The blue curve is the calculated x-ray intensity of a GaP–GaAs alloy layer on (001) GaAs, scanned along the growth direction through the 004 reflection. Its thickness is written nowhere, but the shape of the curve contains it.

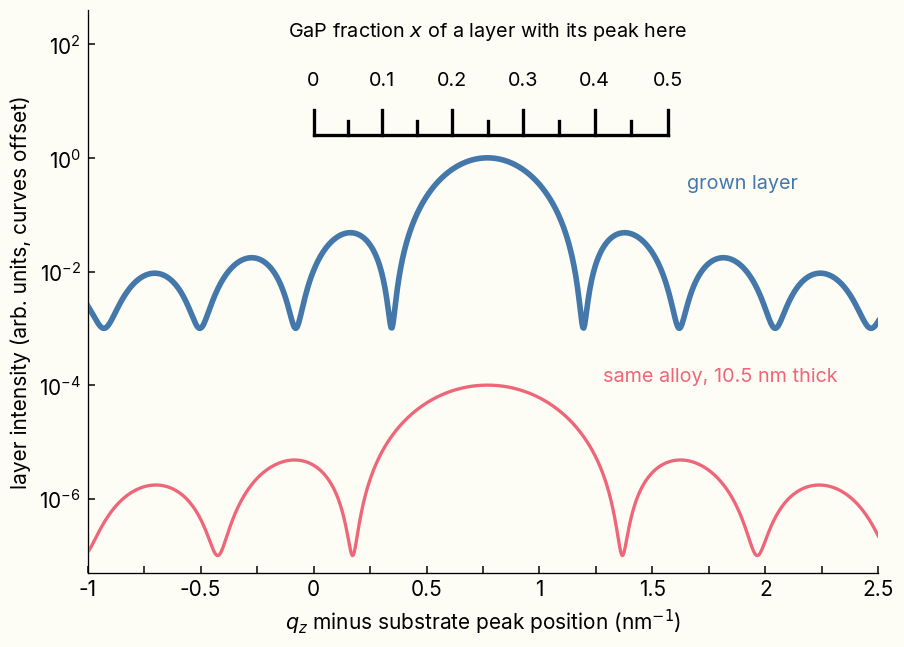

**1. Calibrate on the known curve.** A uniform slab of thickness $L$ scatters as $[\sin(\Delta q\,L/2)/(\Delta q\,L/2)]^2$, where $\Delta q$ is the distance from the layer peak. Minima fall at $\Delta q = \pm 2\pi/L, \pm 4\pi/L, \dots$, so the central maximum is two fringe spacings wide and every side fringe is one. The salmon minima beside the main peak lie near 0.17 and 1.37 nm⁻¹. Hence $L = 4\pi/1.20 \approx 10.5$ nm, as labelled.

**2. Measure the blue fringes over a long baseline.** Take the outermost blue minima, near −0.93 and 2.47 nm⁻¹, and count the spacings between them, with the central maximum as two. The total is eight, so one spacing is $3.40/8 = 0.425$ nm⁻¹ and

$$L = \frac{2\pi}{0.425\ \text{nm}^{-1}} \approx 14.8\ \text{nm}.$$

The long baseline divides the reading error by eight. Only the layer's own scattering is drawn here. In a measured scan, interference with the substrate peak at zero can displace nearby minima, so fit the whole profile there.

**3. Read the composition.** Go straight up from the blue maximum to the ruler and note the GaP fraction $x$. The ruler assumes a coherent layer, one stretched in the plane to match GaAs and therefore compressed along the growth direction.

**4. Test that assumption with the thickness.** The salmon thickness is the critical thickness for this alloy, estimated from the Matthews–Blakeslee force balance for 60° dislocations. The blue fringes are more closely spaced, so the grown layer is beyond that limit: if it is still coherent, it is metastable at best.

This matters for step 3. Fully relaxed, the same alloy would have a lattice constant of 0.56025 nm, against 0.5653 nm for GaAs, and its peak would move to

$$8\pi\left(\frac{1}{0.56025}-\frac{1}{0.5653}\right) \approx 0.40\ \text{nm}^{-1}.$$

Find 0.40 on the horizontal axis, go up to the ruler, and compare with your value of $x$. Relaxation alone would make you report roughly half the GaP that is there.

The two readings therefore deserve different trust. Fringe spacing gives thickness without any assumption about strain, while peak position mixes composition with relaxation. For a real layer this far past the critical thickness, add an asymmetric reflection such as 224: it also measures the in-plane lattice constant, which separates the two.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
